# Where does the Habuka-type rate law for trichlorosilane in hydrogen come from, and why does it saturate?

**Question**

I want to model silicon growth from SiHCl₃ (trichlorosilane, TCS) in H₂ with the Habuka-type rate law

$$R=\frac{k_ak_r\,C_{\rm TCS}\,C_{\rm H_2}}{k_aC_{\rm TCS}+k_rC_{\rm H_2}},$$

where $k_a$ belongs to the adsorption of TCS as SiCl₂ and $k_r$ to the reduction of that SiCl₂ by hydrogen. The net reaction consumes one molecule of each gas, so I expected a rate proportional to the product of the two concentrations. Where does the denominator come from? And if two consecutive steps carry the same flux in a steady state, in what sense can one of them be "slow"?

I would like to apply the law at 900 °C to a surface on which the reduction is the slow step. I know the composition of the feed, but not that of the gas at the surface.

**Answer**

The denominator comes from a balance of surface sites. Adsorption needs a free site, reduction needs an occupied one, and the coverage adjusts until the two steps carry the same flux. Problems 1 to 3 derive the law, Problems 4 to 6 draw its consequences, Problem 7 connects the surface to the feed, and Problem 8 treats your conditions.

The following premises define the model and its range of validity.

1. The gas is ideal and has the temperature $T$ of the surface. $C_{\rm TCS}$ and $C_{\rm H_2}$ are numbers of molecules per volume in the gas **at the surface**. Fluxes are numbers of particles per area and time.
2. The surface has $n_s$ equivalent, independent sites per area. A site is either free, written $\ast$, or holds one SiCl₂ group, written $\mathrm{SiCl_2^\ast}$. The occupied fraction is the coverage $\theta$.
3. Two irreversible steps take place, adsorption (a) and reduction (r):

$$\mathrm{SiHCl_3}+\ast\ \longrightarrow\ \mathrm{SiCl_2^\ast}+\mathrm{HCl}\tag{a}$$

$$\mathrm{SiCl_2^\ast}+\mathrm{H_2}\ \longrightarrow\ \mathrm{Si(s)+2HCl}+\ast\tag{r}$$

4. Each step is of first order in its gaseous reactant and in the fraction of sites that it needs. Its rate constant does not depend on the coverage. Hydrogen reacts directly from the gas.
5. The silicon atom left by step (r) joins the crystal and offers one new free site, so $n_s$ stays constant.
6. The model contains no further process: no desorption of SiCl₂, no etching by HCl, no blocking of sites by H or Cl, and no reaction in the gas.

## Problem 1. The fluxes of the two steps

*Write the flux of each step and find the net reaction. What are the units of the rate constants, and how large can they be?*

**Solution.** Step (a) needs a TCS molecule and a free site, and step (r) needs an H₂ molecule and an occupied site. By premise 4,

$$r_a=k_aC_{\rm TCS}(1-\theta),\qquad r_r=k_rC_{\rm H_2}\,\theta.\tag{1}$$

Define the *capacities* of the steps as

$$A=k_aC_{\rm TCS},\qquad B=k_rC_{\rm H_2}.\tag{2}$$

$A$ is the adsorption flux onto a bare surface, and $B$ is the reduction flux from a fully covered one. Both are taken to be positive.

When (a) and (r) are added, the free site and the adsorbed group cancel:

$$\mathrm{SiHCl_3+H_2\longrightarrow Si(s)+3HCl}.\tag{3}$$

Each side has one Si, three H and three Cl atoms. At any instant the surface consumes TCS at the flux $r_a$, consumes H₂ and gains crystalline silicon at the flux $r_r$, and releases HCl at the flux $r_a+2r_r$.

A flux divided by a concentration is a velocity, so $k_a$ and $k_r$ are velocities. For molecules of mass $m$ and concentration $C$ with a Maxwell distribution of the normal velocity $v$, the flux that strikes the surface is

$$C\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/2k_BT}\,dv=C\sqrt{\frac{k_BT}{2\pi m}},$$

where $k_B$ is the Boltzmann constant. Let $s$ be the probability that a molecule reacts when it strikes a site of the kind it needs. Comparison with (1) gives

$$k=s\sqrt{\frac{k_BT}{2\pi m}},\tag{4}$$

with the mass of TCS for $k_a$ and that of H₂ for $k_r$. An admissible rate constant must have $s\le 1$.

## Problem 2. The coverage

*Hold the surface concentrations and the temperature constant. Find $\theta(t)$ from an initial value $\theta_0$, and show that a steady state is reached.*

**Solution.** There are $n_s\theta$ adsorbed groups per area. Step (a) adds one group and step (r) removes one, so

$$n_s\frac{d\theta}{dt}=A(1-\theta)-B\theta=A-(A+B)\,\theta.\tag{5}$$

The right side vanishes at

$$\theta_s=\frac{A}{A+B},\qquad 1-\theta_s=\frac{B}{A+B}.\tag{6}$$

In terms of the deviation $\theta-\theta_s$, equation (5) reads

$$n_s\frac{d}{dt}(\theta-\theta_s)=-(A+B)(\theta-\theta_s),$$

and its solution is

$$\theta(t)=\theta_s+(\theta_0-\theta_s)\,e^{-t/\tau},\qquad \tau=\frac{n_s}{A+B}.\tag{7}$$

Since $\tau$ is positive, every initial coverage relaxes to $\theta_s$. The steady state is therefore unique and stable. The relaxation time contains the sum of the capacities, so it is shorter than both $n_s/A$ and $n_s/B$: a small capacity of one step does not by itself make the approach to the steady state slow.

## Problem 3. The steady growth flux

*(a) Find the steady flux $R$ of silicon atoms into the crystal. (b) Obtain it again by following a single site. (c) Find how much silicon is missing, compared with steady growth, if the surface starts bare.*

**Solution.** (a) Silicon enters the crystal in step (r), so $R=B\theta_s$. Equation (6) gives $R=AB/(A+B)$, and with (2)

$$\boxed{R=\frac{k_ak_r\,C_{\rm TCS}\,C_{\rm H_2}}{k_aC_{\rm TCS}+k_rC_{\rm H_2}}}\tag{8}$$

The adsorption flux $A(1-\theta_s)$ has the same value. In the steady state the surface thus consumes each reactant at the flux $R$ and releases HCl at the flux $3R$, as (3) requires. If the crystal has $n_{\rm Si}$ atoms per volume, its thickness increases at the velocity

$$G=\frac{R}{n_{\rm Si}}.\tag{9}$$

(b) A free site becomes occupied with a probability $A/n_s$ per time. The probability that it is still free after a time $t$ is $e^{-At/n_s}$, so its mean waiting time is

$$t_a=\int_0^\infty t\,\frac{A}{n_s}\,e^{-At/n_s}\,dt=\frac{n_s}{A}.$$

In the same way an occupied site waits a mean time $t_r=n_s/B$ for reduction. One full cycle takes $t_a+t_r$ on average and deposits one atom. Hence $R=n_s/(t_a+t_r)$, or

$$\frac1R=\frac1A+\frac1B=\frac{1}{k_aC_{\rm TCS}}+\frac{1}{k_rC_{\rm H_2}}.\tag{10}$$

This is the reciprocal of (8). The denominator that you asked about arises because the two waiting times add. The coverage $\theta_s=t_r/(t_a+t_r)$ is the fraction of the cycle that a site spends occupied.

(c) Put $\theta_0=0$ in (7) and integrate the reduction flux. The number of atoms deposited per area is

$$\int_0^t B\,\theta(t')\,dt'=R\left[t-\tau\left(1-e^{-t/\tau}\right)\right].\tag{11}$$

The deficit relative to $Rt$ rises towards $R\tau=n_s\theta_s(1-\theta_s)$. Because $\theta_s(1-\theta_s)\le 1/4$, the start-up costs no more than a quarter of an atom per site, whatever the capacities are.

## Problem 4. Saturation and the meaning of "slow"

*Bound $R$ by the capacities. Find its limits when $C_{\rm TCS}$ varies at fixed $C_{\rm H_2}$, and show how the two rate constants can be separated.*

**Solution.** From $R=A(1-\theta_s)=B\theta_s$ and $0<\theta_s<1$, the flux lies below both capacities. From $A+B\le 2\max(A,B)$, it is at least half the smaller one:

$$\tfrac12\min(A,B)\le R<\min(A,B).\tag{12}$$

The smaller capacity therefore fixes $R$ to within a factor of two. We call a step *slow* when it has the smaller capacity, which is the same as having the longer waiting time. The actual fluxes $r_a$ and $r_r$ remain equal. Slow reduction means $B<A$, or equivalently $\theta_s>1/2$: adsorbed groups accumulate until the shortage of free sites has brought the adsorption flux down to the reduction flux.

Dividing the numerator and denominator of (8) by $k_a$ gives

$$R=k_rC_{\rm H_2}\,\frac{C_{\rm TCS}}{C_{1/2}+C_{\rm TCS}},\qquad C_{1/2}=\frac{k_r}{k_a}\,C_{\rm H_2}.\tag{13}$$

The fraction in (13) is $\theta_s$, and $C_{1/2}$ is the TCS concentration at which half the sites are occupied. There are two limits.

- For $C_{\rm TCS}\ll C_{1/2}$ the surface is nearly bare and $R\simeq k_aC_{\rm TCS}$. The flux falls short of this value by the fraction $\theta_s$.
- For $C_{\rm TCS}\gg C_{1/2}$ the surface is nearly full and the flux saturates:

$$\lim_{C_{\rm TCS}\to\infty}R=k_rC_{\rm H_2}.\tag{14}$$

At a finite TCS concentration the flux falls short of the ceiling (14) by the fraction

$$\frac{B-R}{B}=1-\theta_s=\frac{1}{1+A/B}.\tag{15}$$

To come within a fraction $\varepsilon$ of the ceiling, one therefore needs $A/B\ge(1-\varepsilon)/\varepsilon$.

To separate the constants, multiply (10) by $C_{\rm H_2}$:

$$\frac{C_{\rm H_2}}{R}=\frac1{k_r}+\frac1{k_a}\,\frac{C_{\rm H_2}}{C_{\rm TCS}}.\tag{16}$$

At one temperature, $C_{\rm H_2}/R$ is a linear function of $C_{\rm H_2}/C_{\rm TCS}$, with intercept $1/k_r$ and slope $1/k_a$.

## Problem 5. Reaction orders and activation energy

*Find the local reaction orders in the two gases. Then let $k_a\propto e^{-E_a/k_BT}$ and $k_r\propto e^{-E_r/k_BT}$, with constant prefactors, and find the apparent activation energy, defined as $k_BT^{2}(d\ln R/dT)$.*

**Solution.** The differential of (10) is $dR/R^2=dA/A^2+dB/B^2$. Multiply it by $R$ and use $R/A=1-\theta_s$ and $R/B=\theta_s$:

$$d\ln R=(1-\theta_s)\,d\ln A+\theta_s\,d\ln B.\tag{17}$$

At fixed temperature the orders are therefore

$$\frac{\partial\ln R}{\partial\ln C_{\rm TCS}}=1-\theta_s,\qquad \frac{\partial\ln R}{\partial\ln C_{\rm H_2}}=\theta_s.\tag{18}$$

They add up to one, whereas a rate proportional to the product of the concentrations would have a total order of two. Doubling both concentrations leaves $\theta_s$ unchanged and doubles $R$.

Finite changes of one concentration follow from $R=AB/(A+B)$. Let $R_+$ be the flux after doubling the TCS concentration and $R_-$ the flux after halving the hydrogen concentration, each with the other held fixed. Then

$$\frac{R_+}{R}=\frac{2}{1+\theta_s},\qquad \frac{R_-}{R}=\frac{1}{1+\theta_s}.\tag{19}$$

As $\theta_s\to1$, the first ratio tends to 1 and the second to 1/2.

For a change of temperature at fixed concentrations, $d\ln A/dT=E_a/k_BT^2$ and $d\ln B/dT=E_r/k_BT^2$. Equation (17) then yields the apparent activation energy

$$E_C=(1-\theta_s)E_a+\theta_sE_r.\tag{20}$$

If the pressure and the surface mole fractions are fixed instead, both concentrations vary as $1/T$. This adds $-1/T$ to both logarithmic derivatives, and since the weights in (17) add up to one, the apparent activation energy becomes

$$E_p=E_C-k_BT.\tag{21}$$

At fixed composition, $A/B\propto e^{(E_r-E_a)/k_BT}$. For $E_r>E_a$, cooling thus raises the coverage and moves $E_C$ towards $E_r$.

## Problem 6. Adding TCS at fixed total pressure

*The ceiling (14) was found at fixed $C_{\rm H_2}$. Now let the gas at the surface be a binary mixture of TCS and H₂ at a fixed pressure $p$. Which TCS mole fraction $x$ gives the fastest growth?*

**Solution.** The total concentration is $C_0=p/k_BT$, so $C_{\rm TCS}=C_0x$ and $C_{\rm H_2}=C_0(1-x)$. Reduction is the slow step when $k_ax>k_r(1-x)$, that is, when $x$ exceeds

$$x_{1/2}=\frac{k_r}{k_a+k_r}.\tag{22}$$

Equation (10) becomes

$$\frac{C_0}{R}=\frac{1}{k_ax}+\frac{1}{k_r(1-x)}.$$

Both terms are strictly convex on $0<x<1$, and their sum diverges at either end. The sum therefore has a single minimum, at which

$$-\frac{1}{k_ax^2}+\frac{1}{k_r(1-x)^2}=0,\qquad\text{so that}\qquad \frac{x}{1-x}=\sqrt{\frac{k_r}{k_a}}.$$

Solving for $x$ and substituting back gives

$$x_{\max}=\frac{\sqrt{k_r}}{\sqrt{k_a}+\sqrt{k_r}},\qquad R_{\max}=\frac{k_rC_0}{\left(1+\sqrt{k_r/k_a}\right)^2}.\tag{23}$$

At fixed pressure the flux thus passes through a maximum. Beyond $x_{\max}$, added TCS lowers the ceiling $k_rC_0(1-x)$, by displacing hydrogen, by a larger fraction than it raises the coverage.

## Problem 7. From the feed to the surface

*Let a gas film of thickness $\delta$, at uniform $T$ and $p$, separate a surface at rest ($z=0$) from the feed ($z=\delta$). The feed has the TCS mole fraction $x_b\le1/2$, the rest being H₂. Transport is steady and along $z$, and all three pairs of gases are given the same binary diffusivity $D$. Find the surface composition and an equation for $R$.*

**Solution.** Count the fluxes $N_i$ of the gases as positive away from the surface. With no reaction in the gas they do not depend on $z$, and (3) fixes them as $N_i=\nu_iR$, with $\nu_{\rm TCS}=\nu_{\rm H_2}=-1$ and $\nu_{\rm HCl}=3$. Their sum is $R$, because two gas molecules are replaced by three.

With a common diffusivity, the Maxwell–Stefan equations for the mole fractions $x_i$ of an ideal gas at uniform temperature and pressure reduce to

$$C_0D\,\frac{dx_i}{dz}=\sum_j\left(x_iN_j-x_jN_i\right)=R\,(x_i-\nu_i).$$

The difference $x_i-\nu_i$ is therefore proportional to $e^{Rz/C_0D}$, so that

$$x_i(0)=\nu_i+\left[x_i(\delta)-\nu_i\right]e^{-P},\qquad P=\frac{R\,\delta}{C_0D}.$$

Inserting the feed composition gives the mole fractions at the surface:

$$\begin{aligned}x_{\rm TCS}&=(1+x_b)\,e^{-P}-1,\\ x_{\rm H_2}&=(2-x_b)\,e^{-P}-1,\\ x_{\rm HCl}&=3\left(1-e^{-P}\right).\end{aligned}\tag{24}$$

They add up to one. The rate law (8) must hold with these values, which depend on $R$ through $P$:

$$R=\Phi(R),\qquad \Phi(R)=C_0\,\frac{k_ak_r\,x_{\rm TCS}\,x_{\rm H_2}}{k_ax_{\rm TCS}+k_rx_{\rm H_2}}.\tag{25}$$

Both reactant fractions in (24) fall as $R$ rises, and by (18) the rate law increases with each of them. Hence $\Phi$ is a decreasing function. It starts at $R_0=\Phi(0)$, the rate law evaluated with the feed composition. It reaches zero when $x_{\rm TCS}=0$, which happens at the transport limit

$$R_D=\frac{C_0D}{\delta}\,\ln(1+x_b).\tag{26}$$

The left side of (25) increases from zero, so the equation has a unique root between $0$ and $R_D$. That root lies below $R_0$. If $R_0<R_D$, applying the decreasing function $\Phi$ to the inequality $R<R_0$ supplies a lower bound as well:

$$\Phi(R_0)<R<R_0.\tag{27}$$

One further evaluation of the rate law thus bounds the error made by using the feed composition in (8).

## Problem 8. SiHCl₃/H₂ at 900 °C with slow reduction

*Take $T=$ 1173.15 K, $p=$ 100 kPa and $x_b=$ 0.02, with molecular masses of 135.45 amu for TCS and 2.016 amu for H₂. The table lists assumed parameters of a model silicon surface and its gas film, so all results below are the model's.*

| Quantity | Assumed value |
|---|---|
| Adsorption constant $k_a$ at this temperature | 5 cm/s |
| Reduction constant $k_r$ at this temperature | 0.005 cm/s |
| Activation energy $E_a$ | 0.5 eV |
| Activation energy $E_r$ | 1.5 eV |
| Site density $n_s$ | 7 × 10¹⁴ cm⁻² |
| Atom density $n_{\rm Si}$ | 5 × 10²² cm⁻³ |
| Diffusivity $D$ | 4 cm²/s |
| Film thickness $\delta$ | 1 cm |

*(a) With the feed composition at the surface, find the coverage, the growth velocity and the time scales. (b) Find the response to composition and temperature. (c) Include the gas film. (d) Vary the feed.*

**Solution.** (a) By (4), the assumed constants correspond to reaction probabilities of 4.67 × 10⁻⁴ for TCS and 5.70 × 10⁻⁸ for H₂. Both are below one and hence admissible.

The total concentration is $C_0=$ 6.17 × 10¹⁸ cm⁻³. The capacities (2) are then

- for adsorption, $A=$ 6.17 × 10¹⁷ cm⁻² s⁻¹;
- for reduction, $B=$ 3.03 × 10¹⁶ cm⁻² s⁻¹.

Their ratio is $A/B=$ 20.4. Reduction is the slow step although hydrogen is 49 times as abundant as TCS. By (22), it is the slow step for every surface mole fraction of TCS above 9.99 × 10⁻⁴ in the binary mixture.

Equation (6) gives $\theta_s=$ 0.953, and (8) and (9) give

- a growth flux $R_0=$ 2.88 × 10¹⁶ cm⁻² s⁻¹;
- a growth velocity $G_0=$ 5.77 nm/s.

The ceiling is $k_rC_{\rm H_2}/n_{\rm Si}=$ 6.05 nm/s, and by (15) the growth falls short of it by 4.67 %.

A site waits on average $t_a=$ 1.13 ms for adsorption and $t_r=$ 23.1 ms for reduction. The coverage relaxes with $\tau=$ 1.08 ms. By (11), starting from a bare surface costs 0.0445 atoms per site.

(b) The orders (18) are 0.0467 in TCS and 0.953 in hydrogen. By (19), doubling $C_{\rm TCS}$ at fixed $C_{\rm H_2}$ raises the flux by 2.39 %, while halving $C_{\rm H_2}$ at fixed $C_{\rm TCS}$ lowers it by 48.8 %.

At fixed total pressure, (23) puts the fastest growth at $x_{\max}=$ 0.0307, with a velocity of 5.80 nm/s. The given feed already yields 99.4 % of that maximum.

Equation (20) gives $E_C=$ 1.45 eV, which is closer to $E_r$ than to $E_a$. At fixed pressure and surface composition, (21) gives $E_p=$ 1.35 eV. The flux then rises by $E_p/k_BT^2=$ 1.14 % per kelvin.

(c) The transport limit (26) is 17.0 times $R_0$, so the bounds (27) apply. They show that the film lowers the flux by less than 0.518 %. Solving (25) numerically gives $P=$ 0.00116 and a loss of 0.515 %.

The surface mole fractions (24) are 0.0188 for TCS, 0.978 for H₂ and 0.00348 for HCl. Relative to the feed, TCS is depleted by 5.92 % and hydrogen by 0.235 %. Weighting these depletions with the two orders, as in (17), gives a first-order estimate of 0.500 % for the loss. The flux changes by less than a tenth of the TCS depletion because that depletion enters with the weight $1-\theta_s$.

(d) The same calculation for four feeds gives the following values. The columns for $x_{\rm TCS}$, $\theta_s$, $G$ and the ceiling refer to the surface composition with the film, and $G_0$ is the velocity without it.

| $x_b$ | $x_{\rm TCS}$ | $\theta_s$ | $G_0$ (nm/s) | $G$ (nm/s) | Ceiling (nm/s) |
|---|---|---|---|---|---|
| 0.001 | 5.54 × 10⁻⁴ | 0.357 | 3.09 | 2.20 | 6.16 |
| 0.005 | 0.00400 | 0.801 | 5.12 | 4.91 | 6.13 |
| 0.02 | 0.0188 | 0.951 | 5.77 | 5.74 | 6.04 |
| 0.1 | 0.0988 | 0.991 | 5.51 | 5.49 | 5.54 |

In the first row the coverage is below 1/2, so adsorption is the slow step there, and the film lowers the growth velocity by 28.7 %. In the other three rows reduction is the slow step. From the third row to the fourth the coverage rises but the growth velocity falls, because TCS displaces hydrogen and lowers the ceiling.

Over which range of feeds does each step limit the growth, and where does the film matter? The plot shows $G_0$ and $G$ against $x_b$ at 900 °C and 100 kPa for the assumed parameters, together with the upper bound (12) for the feed composition, whose corner at $x_{1/2}=$ 9.99 × 10⁻⁴ separates slow adsorption on the left from slow reduction on the right. The film lowers the velocity markedly only for dilute feeds, while for richer ones both curves approach the ceiling, pass through a broad maximum near $x_{\max}=$ 0.0307 and then fall with the ceiling as TCS displaces hydrogen.

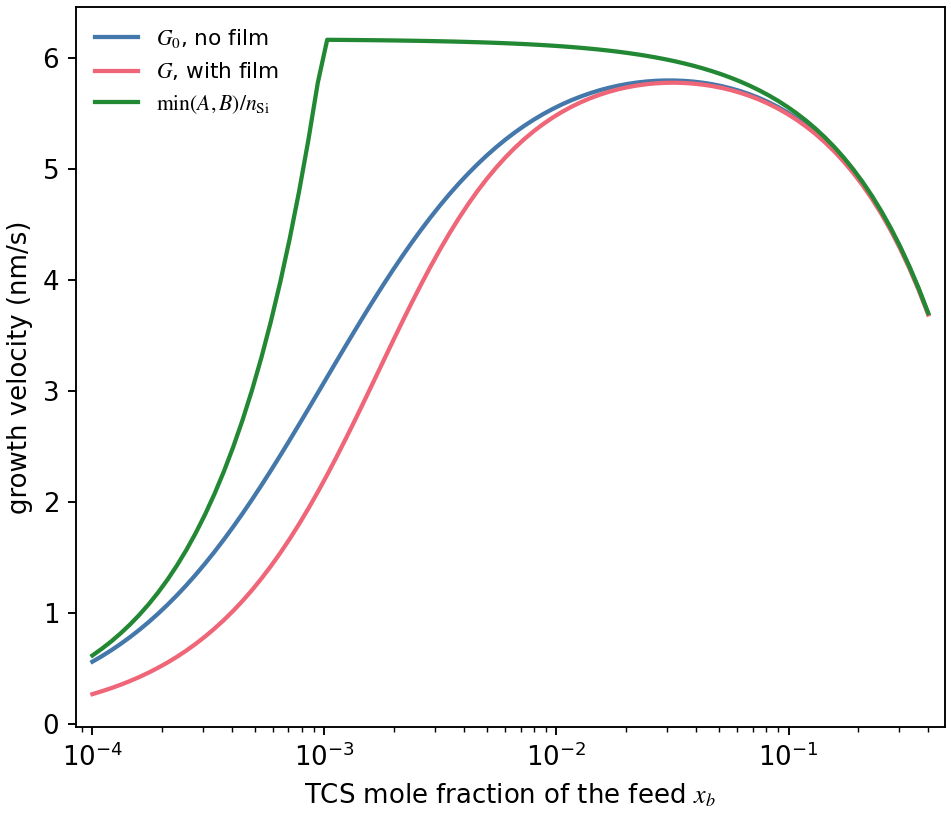

For the given feed at 900 °C, the model surface is 95.1 % covered with SiCl₂ and grows at **5.74 nm/s**. Since $R=\theta_s\,k_rC_{\rm H_2}$, this is the same percentage of the saturation velocity $k_rC_{\rm H_2}/n_{\rm Si}=$ 6.04 nm/s set by the reduction step.